\section*{Self-consistent charge transfer and the local charge neutrality limit}

When electrons repel each other on site, charge transfer shifts the levels that cause it. For one bond this feedback reduces to a single scalar equation. Its solution makes the energy stationary, which removes the charge derivative from the force, and its strong-repulsion limit is local charge neutrality.

\subsection*{Premises and conventions}

\begin{itemize}
\item The orbitals are real, orthonormal and doubly occupied or empty. The spin-summed density matrix is $\rho=2P$, where $P$ is the projector onto the filled states. The number of electrons is fixed.
\item Orbital $i$ holds $N_i=\rho_{ii}$ electrons and has the fixed reference occupation $N_i^0$. The excess $q_i=N_i-N_i^0$ counts electrons, so $q_i>0$ means negative charge.
\item The interaction matrix is symmetric, $J_{ij}=J_{ji}$, and has units of energy. A pair term $E_{\rm rep}$ depends on the atomic positions but not on $\rho$.
\end{itemize}

The energy is
\begin{equation}
E=\mathrm{Tr}\,\rho H^0+\frac12\sum_{ij}J_{ij}q_iq_j+E_{\rm rep}.
\label{eq:E}
\end{equation}

\subsection*{Level shift}

Vary $\rho$ at fixed positions. Both factors in the quadratic term vary, and the symmetry of $J$ makes their contributions equal, which cancels the factor $1/2$:
\begin{equation}
\delta E=\mathrm{Tr}\,\delta\rho\,H,\qquad
H_{ij}=H^0_{ij}+\delta_{ij}\sum_kJ_{ik}q_k .
\label{eq:H}
\end{equation}
The level of orbital $i$ is therefore shifted by $\sum_kJ_{ik}q_k$. A solution is self-consistent when $P$ projects onto the lowest eigenstates of the $H$ built from its own charges.

The sum of occupied eigenvalues, $\mathrm{Tr}\,\rho H$, contains $\sum_{ij}N_iJ_{ij}q_j$. Inserting $N_i=q_i+N_i^0$ and comparing with \eqref{eq:E} gives
\begin{equation}
E=\mathrm{Tr}\,\rho H-\frac12\sum_{ij}J_{ij}q_iq_j-\sum_{ij}N_i^0J_{ij}q_j+E_{\rm rep}.
\label{eq:dc}
\end{equation}

\subsection*{Stationarity and forces}

Let the self-consistent $P$ vary smoothly with a coordinate $R$, and let a prime denote $d/dR$. Differentiating $P^2=P$ gives $P'P+PP'=P'$, and multiplying this by $P$ from both sides gives $PP'P=0$. With $X=[P',P]$ it follows that
\begin{equation}
[X,P]=P'P-2PP'P+PP'=P'.
\end{equation}
Since $P$ projects onto eigenstates of $H$, $[P,H]=0$, and by cyclic invariance of the trace
\begin{equation}
\mathrm{Tr}\,\rho'H=2\,\mathrm{Tr}\,[X,P]H=2\,\mathrm{Tr}\,X[P,H]=0 .
\end{equation}
This is the whole contribution of the changing density matrix to $dE/dR$, by \eqref{eq:H}. What remains is
\begin{equation}
\frac{dE}{dR}=\mathrm{Tr}\,\rho\frac{dH^0}{dR}+\frac12\sum_{ij}\frac{dJ_{ij}}{dR}q_iq_j+\frac{dE_{\rm rep}}{dR}.
\label{eq:force}
\end{equation}
No $dq_i/dR$ appears.

\subsection*{One Ga--As bond orbital}

Take one hybrid on Ga and one on As, pointing at each other and sharing two electrons. Hopping to other hybrids is dropped, and all other hybrids stay at their reference occupations, so their excesses vanish. The bare levels are $+\Delta_0/2$ on Ga and $-\Delta_0/2$ on As, the hopping is $h=-\beta$ with $\beta>0$, and $\Delta_0$ does not depend on $R$.

Three valence electrons of Ga and five of As, each set divided over four hybrids, give reference occupations $3/4$ and $5/4$. Write
\begin{equation}
N_{\rm As}=1+p,\quad N_{\rm Ga}=1-p,\quad p_0=\tfrac14,\quad q=q_{\rm As}=-q_{\rm Ga}=p-p_0 .
\end{equation}
Here $p$ is the bond polarity and $q$ the charge transfer relative to neutral atoms.

Let the filled orbital have amplitudes $(\cos\theta,\sin\theta)$ on (Ga, As). Then $p=2\sin^2\theta-1=-\cos2\theta$, and the bond order is $\Theta=\rho_{\rm GaAs}=2\sin\theta\cos\theta=\sin2\theta$. Hence $\Theta^2=1-p^2$. The hopping energy is $2h\Theta=-2\beta\Theta$, so at given $p$ the positive root $\Theta=\sqrt{1-p^2}$ has the lower energy.

With $J$ on each site and $V$ between the sites, the interaction energy is $\frac12(Jq^2+Jq^2-2Vq^2)=Uq^2$, where $U=J-V\ge0$. The bare levels contribute $(N_{\rm Ga}-N_{\rm As})\Delta_0/2=-\Delta_0p$. Altogether
\begin{equation}
E(p)=-\Delta_0p-2\beta\sqrt{1-p^2}+U(p-p_0)^2+E_{\rm rep}.
\label{eq:Ep}
\end{equation}
Setting $\partial E/\partial p=0$ gives
\begin{equation}
\frac{2\beta p}{\sqrt{1-p^2}}=D,\qquad D=\Delta_0-2(J-V)q .
\label{eq:sc}
\end{equation}
By \eqref{eq:H} the As level shifts by $Jq-Vq=Uq$ and the Ga level by $-Uq$, so $D$ is the self-consistent level splitting. Solving the first relation for $p$,
\begin{equation}
p=p_0+q=\frac{D}{\sqrt{D^2+4h^2}},\qquad
\Theta=\sqrt{1-p^2}=\frac{2|h|}{\sqrt{D^2+4h^2}} .
\label{eq:p}
\end{equation}
If both reference occupations were one, then $p_0=0$ and $q$ itself would equal $D/\sqrt{D^2+4h^2}$.

The solution exists and is unique. The slope $\partial E/\partial p$ runs from $-\infty$ at $p\to-1$ to $+\infty$ at $p\to1$, and it increases throughout because
\begin{equation}
\frac{\partial^2E}{\partial p^2}=\frac{2\beta}{(1-p^2)^{3/2}}+2U>0 .
\end{equation}
The stationary point is thus the minimum, and bisection in $p$ finds it. For fixed $J$ and $R$-dependent $\beta$ and $V$, the force formula \eqref{eq:force} becomes
\begin{equation}
\frac{dE}{dR}=-2\Theta\frac{d\beta}{dR}-q^2\frac{dV}{dR}+\frac{dE_{\rm rep}}{dR}.
\label{eq:dimerforce}
\end{equation}

\subsection*{The limit of local charge neutrality}

Let $J\to\infty$ at fixed $V$, so that $U\to\infty$. Define $F(p)=2\beta p/\sqrt{1-p^2}$, which increases with $p$. Equation \eqref{eq:sc} reads $F(p)=\Delta_0-2Uq$. If $q>0$, then $F(p)>F(p_0)$ and $F(p)<\Delta_0$. If $q<0$, both inequalities reverse. In either case $F(p)$ lies between $F(p_0)$ and $\Delta_0$, and for $q=0$ it equals both. Therefore
\begin{equation}
|q|=\frac{|\Delta_0-F(p)|}{2U}\le\frac{|\Delta_0-F(p_0)|}{2U}\longrightarrow0 .
\label{eq:bound}
\end{equation}
Each atom becomes neutral. Since $p\to p_0$ and $F$ is continuous,
\begin{equation}
D\to D_{\rm N}=\frac{2\beta p_0}{\sqrt{1-p_0^2}},\qquad
2Uq\to\Delta_0-D_{\rm N},\qquad
\Theta\to\Theta_{\rm N}=\sqrt{1-p_0^2}.
\label{eq:lcn}
\end{equation}
The charge vanishes, but the product $2Uq$ tends to a finite correction of the splitting. The interaction energy vanishes too, because \eqref{eq:bound} gives $Uq^2\le(\Delta_0-D_{\rm N})^2/(4U)$. In \eqref{eq:dimerforce} the term with $dV/dR$ drops out.

In this limit $J$ is no longer needed as a parameter: one adjusts the level splitting until the occupations equal their reference values. Neutral atoms do not imply a nonpolar bond here, since $p\to1/4$.

\subsection*{Numerical illustration}

All energies and lengths below are assumed parameters of a model Ga--As bond: $\Delta_0=$ 4~eV, $\beta=$ 2.5~eV and $V=$ 5~eV at the separation $R_0=$ 2.5~\AA. The on-site repulsion $J$ takes the assumed values in the table. Solving \eqref{eq:sc} gives

\begin{center}
\begin{tabular}{cccc}
$J$ (eV) & $q$ & $D$ (eV) & $\Theta$ \\ \hline
5 & 0.3747 & 4.000 & 0.7809 \\
8 & 0.2213 & 2.672 & 0.8820 \\
20 & 0.0759 & 1.724 & 0.9454 \\
100 & 0.0139 & 1.368 & 0.9646 \\
$\infty$ & 0 & 1.291 & 0.9682
\end{tabular}
\end{center}

The first row has $J=V$, hence $U=0$ and no feedback. Down the table the charge transfer falls and the bond order rises towards its neutral limit.

In the limit of local charge neutrality the charge vanishes, but the product $2Uq$ tends to a finite correction of the splitting. The figure shows this with $q$ and $2Uq/\Delta_0$ as functions of $U=J-V$, at fixed $\Delta_0=$ 4~eV and $\beta=$ 2.5~eV. As $U$ grows, $q$ falls towards zero, while $2Uq/\Delta_0$ rises and levels off at $1-D_{\rm N}/\Delta_0=$ 0.677.

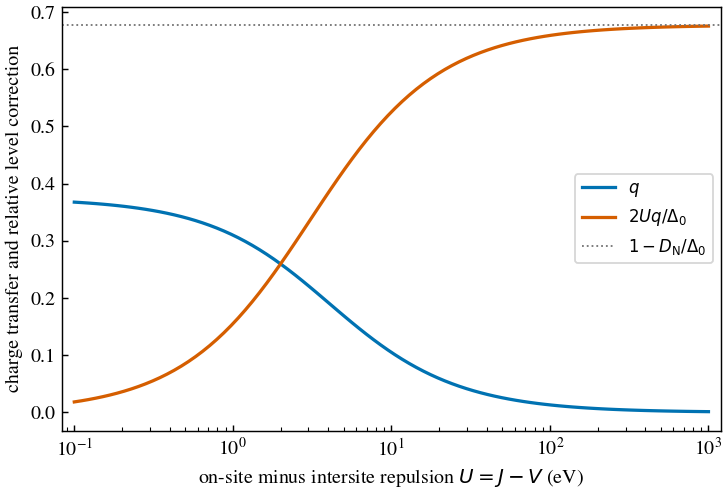

For the force, assume $\beta\propto R^{-2}$ and $V\propto R^{-1}$. Then $d\beta/dR=-2\beta/R$ and $dV/dR=-V/R$, and \eqref{eq:dimerforce} without the pair term gives
\begin{equation}
\frac{d(E-E_{\rm rep})}{dR}=\frac{4\beta\Theta+Vq^2}{R}.
\end{equation}
At $R_0$ and $J=$ 8~eV this is 3.626~eV/\AA. Solving for $p$ afresh at separations changed by $\pm$0.01 per cent and taking the central difference of the energies gives 3.626~eV/\AA, with the response of the charge included. In the neutral limit the derivative is $4\beta\Theta_{\rm N}/R_0=$ 3.873~eV/\AA.